Subject: When butyl loss on Ni(111) runs at twice the elimination rate

Dear colleague,

Butyl groups left on Ni(111) by a copper alkyl precursor can disappear twice as fast as they undergo β-hydride elimination. Each elimination releases a hydrogen atom, and that atom can take a second butyl with it as butane. Here is when the factor of two holds, how it is approached, and what your product yields can tell you.

1. The model

Let A and H be the areal densities of adsorbed butyl and hydrogen. The two steps are

C₄H₉(ads) → C₄H₈(gas) + H(ads), rate k₁A
C₄H₉(ads) + H(ads) → C₄H₁₀(gas), rate k₂AH

I assume well-mixed adsorbates, constant temperature, rate constants independent of coverage, and prompt, irreversible desorption of both products. All butyls are present at t = 0 with density A₀, and H(0) = 0. The copper takes no part, and hydrogen has no other source or sink. Then

dA/dt = −k₁A − k₂AH
dH/dt = k₁A − k₂AH = k₂A(k₁/k₂ − H)

Hydrogen therefore rises towards H = k₁/k₂. At that density the two steps have equal rates, so −dA/dt = 2k₁A and butene and butane form in the ratio 1:1. This density is stationary for any A: once it is reached, falling butyl coverage does not disturb it.

2. Dimensional analysis

The quantities k₁ (1/time), k₂ (area/time), A₀ (1/area) and t (time) contain two independent dimensions, which leaves two groups:

G = k₂A₀/k₁ and τ = k₁t.

"Slow elimination" means G ≫ 1. Raising k₂ or A₀ raises G; raising k₁ lowers it.

With a = k₂A/k₁ and h = k₂H/k₁, the equations become

da/dτ = −a(1 + h), dh/dτ = a(1 − h).

The loss rate is thus (1 + h)k₁A, and h measures how much of the doubling has developed. Define s by ds = a dτ, with s = 0 at the start. Integration gives

h = 1 − e^(−s)
a = G + 1 − e^(−s) − 2s
τ = ∫₀^s du/a(u)

The reaction ends at a = 0, where h = h∞ satisfies −h∞ − 2 ln(1 − h∞) = G. With W the principal branch of the Lambert function,

h∞ = 1 + 2W(−½ e^(−(G+1)/2)).

3. Total yields

Each butene leaves one hydrogen atom and each butane removes one. The final yields per area are therefore

butene = (A₀ + H∞)/2, butane = (A₀ − H∞)/2, with H∞ = h∞k₁/k₂.

Large G: h∞ = 1 − e^(−(G+1)/2) to leading order in the exponential. Up to exponentially small terms,

butene/butane = (G + 1)/(G − 1) = 1 + 2/G + …
butane = (A₀ − k₁/k₂)/2.

Small G: expanding the end condition gives h∞ = G − G² + (4/3)G³ − …, hence

butane/A₀ = G/2 − (2/3)G² + …
butene/butane = 2/G + 5/3 + …

The butane yield is then k₂A₀²/(2k₁) to leading order. It grows as the square of the initial coverage at small G, and linearly with slope ½ at large G.

The full formula gives:

G | h∞ | butane/A₀ | butene/butane
0.1 | 0.0911 | 0.0443 | 21.6
1 | 0.536 | 0.232 | 3.31
10 | 0.996 | 0.450 | 1.22

The leading forms G/2 and ½ for butane/A₀ meet at G = 1. The fraction reaches half of its upper limit, ¼, at G = 1.17. In terms of coverage, the crossover lies near A₀ = k₁/k₂.

4. Time

Early, for any G:

h = Gτ − G(1 + G)τ²/2 + …

The loss rate per butyl starts at k₁ and grows initially as k₁(1 + k₂A₀t). For large G, the enhancement is half developed (h = ½) at

k₂A₀t = ln 2 + (ln²2 − ln 2 + ½)/G + …

For G ≤ 2 ln 2 − ½ = 0.886, the butyls run out before h exceeds ½.

Large G, down to a fixed remaining fraction x = A/A₀: the loss equation reads d ln A/dτ = −2 + e^(−s). Integrating it gives

ln x = −2τ + ∫₀^s e^(−u) du/a(u).

The factor e^(−u) confines the leading part of the integral to u of order one, where a ≈ G. The integral is therefore 1/G to leading order, and

k₁t = ½[ln(1/x) + 1/G] + …

The start-up of the hydrogen pool delays the doubled decay by 1/(2k₂A₀).

Small G: h = G(1 − e^(−τ)) to leading order, so

ln x = −τ − G(τ − 1 + e^(−τ)) + …

The half-life then obeys k₁t = ln 2 − G(ln 2 − ½) + …

Late, for any G: as a → 0,

h = h∞ − a(1 − h∞)/(1 + h∞) + …

The final logarithmic slope is −(1 + h∞)k₁. It tends to −k₁ for small G and to −2k₁ for large G.

5. Numbers for a model of your surface

I use assumed parameters at 250 K: A₀ = 10¹⁴ cm⁻², k₁ = 0.01 s⁻¹ and k₂ = 5 × 10⁻¹⁵ cm² s⁻¹. The results belong to this model; they are not measured properties of butyl on Ni(111).

Group: G = 50
Crossover coverage, k₁/k₂: 2.00 × 10¹² cm⁻²
Enhancement half developed after: 1.40 s
Doubled decay constant, 2k₁: 0.0200 s⁻¹
Butyl half-life, full integral: 35.7 s
Half-life from elimination alone, ln 2/k₁: 69.3 s
Total butene/butane: 1.041
Total butane: 4.90 × 10¹³ cm⁻²

This model lies on the large-G side. Its total product ratio still exceeds one, because hydrogen remains on the nickel when the last butyl has gone.

Temperature moves the crossover. Let both rate constants follow Arrhenius laws with constant prefactors and activation energies E₁ and E₂. At fixed A₀,

G(T′) = G(T) exp[((E₁ − E₂)/k_B)(1/T′ − 1/T)].

For E₁ > E₂, warming lowers G. With an assumed difference E₁ − E₂ = 0.3 eV, the model reaches G = 1 at 348 K. This compares separate isothermal runs that start with the same butyl coverage.

6. What to extract from your data

Within these premises, I suggest two readings:

First, measure total butane against initial butyl coverage. In the large-G range, the straight line of slope ½ extrapolates to zero butane at A₀ = k₁/k₂. That intercept gives the ratio of rate constants without a time measurement.

The full butane yield lies above the large-G line at low coverage and merges with it as coverage rises. Both are plotted against G = k₂A₀/k₁, with yields in units of k₁/k₂ and the rate constants held fixed. The extrapolated line crosses zero at G = 1, while the full yield bends away from it and reaches zero only at zero coverage, so the fit should use only the straight part.

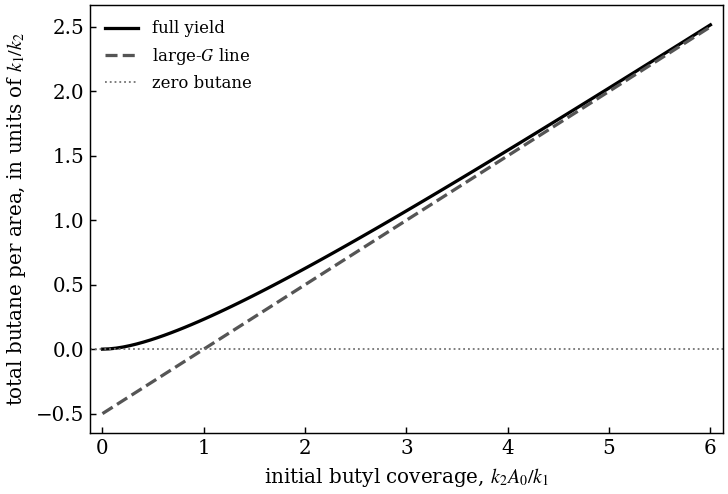

Second, plot ln A against time. At large G, after the start-up, the slope is −2k₁. Reading its magnitude as k₁ would double the elimination prefactor but leave E₁ unchanged, since a constant factor of two does not alter an Arrhenius slope.